# Laminate contrast loss from random layer filling

A laminate is programmed in deposition time, but it is read in atomic levels. If columns of the film fill at random, one level collects material from a spread of times, and this averages out part of the programmed composition wave. The problems below derive the remaining amplitude and apply it to a TiN–AlN laminate.

**Model and conventions**

- The film is a set of independent columns, all empty at $t=0$. Each deposition event adds one TiN or AlN unit to the top of a column and fills one level. Levels are counted $j=1,2,3,\dots$ from the substrate.
- Time $t$ is measured in mean monolayers: in unit time a column receives one event on average. The events of a column form a Poisson process of rate 1, whichever material is being deposited.
- A unit that arrives at time $t$ is AlN with probability $x(t)$, and TiN otherwise. Units do not move or exchange afterwards.
- Growth continues until the level under study is full. Its composition $x_j$ is the AlN fraction averaged over infinitely many columns, which equals the expected value by the law of large numbers.
- The programmed wave is $x(t)=x_0+A\cos(\omega t+\varphi)$ with $\omega=2\pi/P$, where $P$ is the period in mean monolayers. For a single wave, $0\le A\le\min(x_0,1-x_0)$ keeps $x(t)$ between 0 and 1.

## Problem 1: When is level j filled?

Find the probability density of the time $T_j$ at which a column fills level $j$, and its mean and variance.

**Solution.** Level $j$ is filled by the $j$-th event. This event falls between $t$ and $t+dt$ if exactly $j-1$ events came before $t$ and one comes within $dt$. The Poisson law gives the first condition the probability $e^{-t}t^{j-1}/(j-1)!$, and the second has probability $dt$. The two are independent, so

$$f_j(t)=\frac{t^{\,j-1}e^{-t}}{(j-1)!},\qquad t>0 .$$

With $\int_0^\infty t^m e^{-t}\,dt=m!$ the first two moments are

$$\langle T_j\rangle=\frac{j!}{(j-1)!}=j,\qquad \langle T_j^2\rangle=\frac{(j+1)!}{(j-1)!}=j(j+1).$$

The variance is therefore $j(j+1)-j^2=j$. Level $j$ is filled at time $j$ on average, with a standard deviation of $\sqrt j$ mean monolayers. The spread grows with height, while the programmed period stays fixed.

The probability that level $j$ is still empty at time $t$ is the probability of fewer than $j$ events:

$$q_j(t)=e^{-t}\sum_{k=0}^{j-1}\frac{t^k}{k!}.$$

## Problem 2: Reduce the level composition to one complex average

Express $x_j$ through $G_j=\langle e^{i\omega T_j}\rangle$, and calculate $G_j$.

**Solution.** A column that fills level $j$ at time $t$ holds AlN there with probability $x(t)$. Averaging over the filling time gives

$$x_j=\int_0^\infty x(t)f_j(t)\,dt=x_0+A\,\mathrm{Re}\!\left[e^{i\varphi}G_j\right].$$

Put $s=1-i\omega$. Then

$$G_j=\int_0^\infty\frac{t^{\,j-1}}{(j-1)!}\,e^{-st}\,dt .$$

For $j\ge2$, integrate by parts. The boundary terms vanish because $\mathrm{Re}\,s=1>0$, and what remains is

$$G_j=\frac1s\int_0^\infty\frac{t^{\,j-2}}{(j-2)!}\,e^{-st}\,dt=\frac{G_{j-1}}{s}.$$

Since $G_1=1/s$, repeated use gives

$$G_j=\frac{1}{(1-i\omega)^j}.$$

Each additional level multiplies the wave by the same complex number.

## Problem 3: Find the amplitude

Separate $G_j$ into modulus and phase, and state the factor by which random filling reduces the composition amplitude.

**Solution.** Let $\theta=\arctan\omega$, which lies between 0 and $\pi/2$. Then

$$\frac1{1-i\omega}=\frac{1+i\omega}{1+\omega^2}=\frac{e^{i\theta}}{\sqrt{1+\omega^2}} .$$

Raising this to the power $j$ and inserting it into the result of Problem 2 gives

$$x_j=x_0+A\,D_j\cos(j\theta+\varphi),$$

$$\boxed{D_j=\left(1+\frac{4\pi^2}{P^2}\right)^{-j/2}}$$

The meaning of "amplitude in level $j$" is fixed by this formula. Keep $j$ fixed and shift the starting phase $\varphi$ through a full turn: the composition of that level then swings between $x_0-AD_j$ and $x_0+AD_j$. If every column filled level $j$ exactly at $t=j$, the swing would be $\pm A$. In one film with one starting phase, $AD_j$ is the envelope of the profile, and a particular level may lie anywhere inside it.

## Problem 4: Read the profile along the levels

Find (a) the period of the composition wave counted in levels and (b) the level at which the envelope has fallen to $1/e$. Give both for large $P$ as well.

**Solution.** (a) The phase advances by $\theta$ per level, so the period in levels is

$$\Lambda=\frac{2\pi}{\arctan(2\pi/P)} .$$

Because $\arctan\omega<\omega$ for $\omega>0$, $\Lambda$ is longer than $P$. From $\arctan\omega=\omega-\omega^3/3+\dots$ it follows that

$$\Lambda=P\left(1+\frac{\omega^2}{3}+\dots\right)=P+\frac{4\pi^2}{3P}+\dots$$

(b) Setting $D_j=e^{-1}$ and treating $j$ as continuous gives

$$j_e=\frac{2}{\ln(1+\omega^2)}=\frac{P^2}{2\pi^2}+1+\dots$$

The omitted terms vanish as $P\to\infty$. In this limit, doubling the period moves the $1/e$ level up by a factor of four.

## Problem 5: Count cycles instead of continuous time

Now let deposition proceed in cycles. In each cycle a column gains one unit with probability $g$ and none with probability $1-g$, independently of all other cycles and columns, with $0<g\le1$. The growth per cycle is thus $g$ monolayers. The composition in cycle $n$ is $x_0+A\cos(\nu n+\varphi)$ with $\nu=2\pi g/P$, so that $P$ is still the period in mean monolayers. Find the amplitude factor and compare it with $D_j$.

**Solution.** The number of cycles $K$ from one filled level to the next has probability $g(1-g)^{K-1}$, $K=1,2,\dots$ A geometric series gives

$$\langle e^{i\nu K}\rangle=\frac{g\,e^{i\nu}}{1-(1-g)e^{i\nu}} .$$

The squared modulus of the denominator is

$$1-2(1-g)\cos\nu+(1-g)^2=g^2+4(1-g)\sin^2\frac{\nu}{2}.$$

The cycle that fills level $j$ is the sum of $j$ independent such intervals, so the moduli multiply:

$$D_j^{(g)}=\left[1+\frac{4(1-g)}{g^2}\sin^2\frac{\pi g}{P}\right]^{-j/2}.$$

Two limits check the formula:

- For $g=1$ every cycle completes one level in every column, and $D_j^{(1)}=1$.
- For $g\to0$ at fixed $P$, the second term in the bracket tends to $4\pi^2/P^2$, and the Poisson result returns.

Since $\sin^2 z<z^2$ for $z>0$, the second term is smaller than $4\pi^2/P^2$ for every allowed $g$. At equal $P$ and $j$, this cycle model therefore loses less contrast than the Poisson model.

## Problem 6: TiN–AlN laminate, period 60 monolayers, level 100

A model TiN–AlN laminate has a period of 60 mean monolayers. Each period starts with 30 mean monolayers of TiN and ends with equally many of AlN. Find:

1. the amplitude factor at level 100;
2. the AlN fraction of that level;
3. the period needed for an amplitude factor of 0.9 there;
4. the change if growth proceeds in cycles with an assumed $g$ of 0.2.

**Solution.**

**1. Amplitude factor.** Here $\omega$ is 0.105, and the boxed formula gives $D_j$ = 0.580. Random filling removes 42.0 % of the amplitude of the fundamental wave. The period counted in levels is 60.22. The same formulas for half and double the period show how strongly the choice of $P$ acts:

| Period (mean monolayers) | Factor at level 100 | Level of $1/e$ envelope |
|---|---|---|
| 30 | 0.117 | 46.6 |
| 60 | 0.580 | 183 |
| 120 | 0.872 | 731 |

**2. AlN fraction.** The programmed composition is a square wave, 0 during TiN and 1 during AlN. Its Fourier series is

$$x(t)=\frac12-\frac2\pi\sum_{n=1,3,5,\dots}\frac{\sin(n\omega t)}{n}.$$

The partial sums are bounded and converge to $x(t)$ except at the switching times, so the series can be averaged term by term. Harmonic $n$ obeys Problem 3 with $\omega$ replaced by $n\omega$:

$$x_j=\frac12-\frac2\pi\sum_{n=1,3,5,\dots}\frac{\sin\!\left(j\arctan n\omega\right)}{n\,(1+n^2\omega^2)^{j/2}} .$$

At level 100 the fundamental has the amplitude 0.369, and the third harmonic has 0.00192, less than a hundredth of it. The sharp steps have become nearly a sine wave. The sum gives an AlN fraction of 0.814. Had every column filled this level exactly at its mean time, the fraction would be 1, because that time lies in the AlN step from 90 to 120 mean monolayers.

The derivation assumed a full level. If deposition stops after three periods, the fraction of columns in which level 100 is still empty is $q_j$ = 2.95 × 10⁻¹¹. The AlN fraction of the filled sites differs from $x_j$ by at most this amount, since both the filled and the missing sites have fractions between 0 and 1.

**3. Required period.** Solving the boxed formula for the period gives

$$P=\frac{2\pi}{\sqrt{D_j^{-2/j}-1}} .$$

For a factor of 0.9 at level 100 the period must be 137 mean monolayers.

The higher the level, the longer the period it needs to keep the same amplitude factor. The curves show the boxed formula against $P$ for the fixed levels 30, 100 and 300, and the horizontal line marks the required factor of 0.9. They cross this line at periods of 74.8, 137 and 237 mean monolayers, respectively.

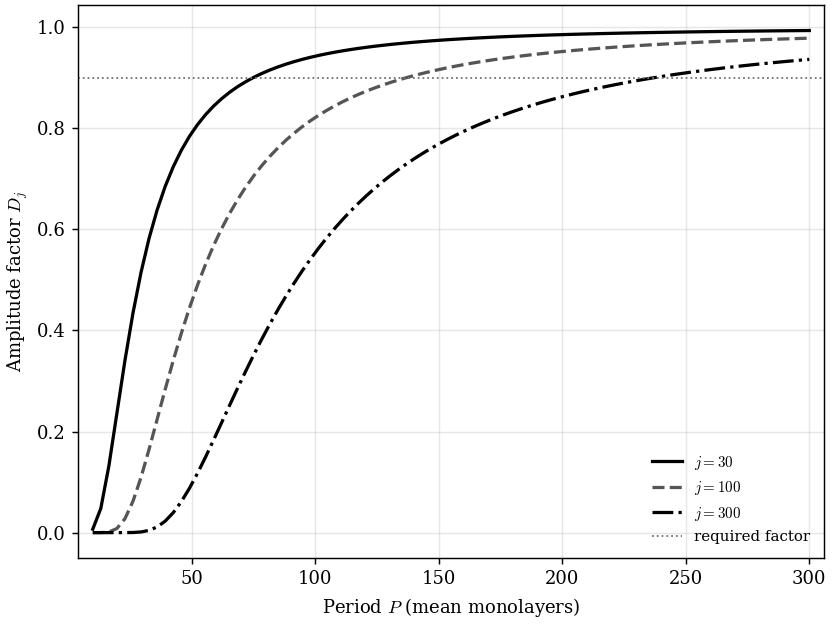

**4. Growth in cycles.** With the assumed growth per cycle, one period takes 300 cycles. For a sinusoidal composition wave of this period, Problem 5 gives the factor 0.646 in place of 0.580. The difference comes from the more regular filling: a column can gain at most one level per cycle.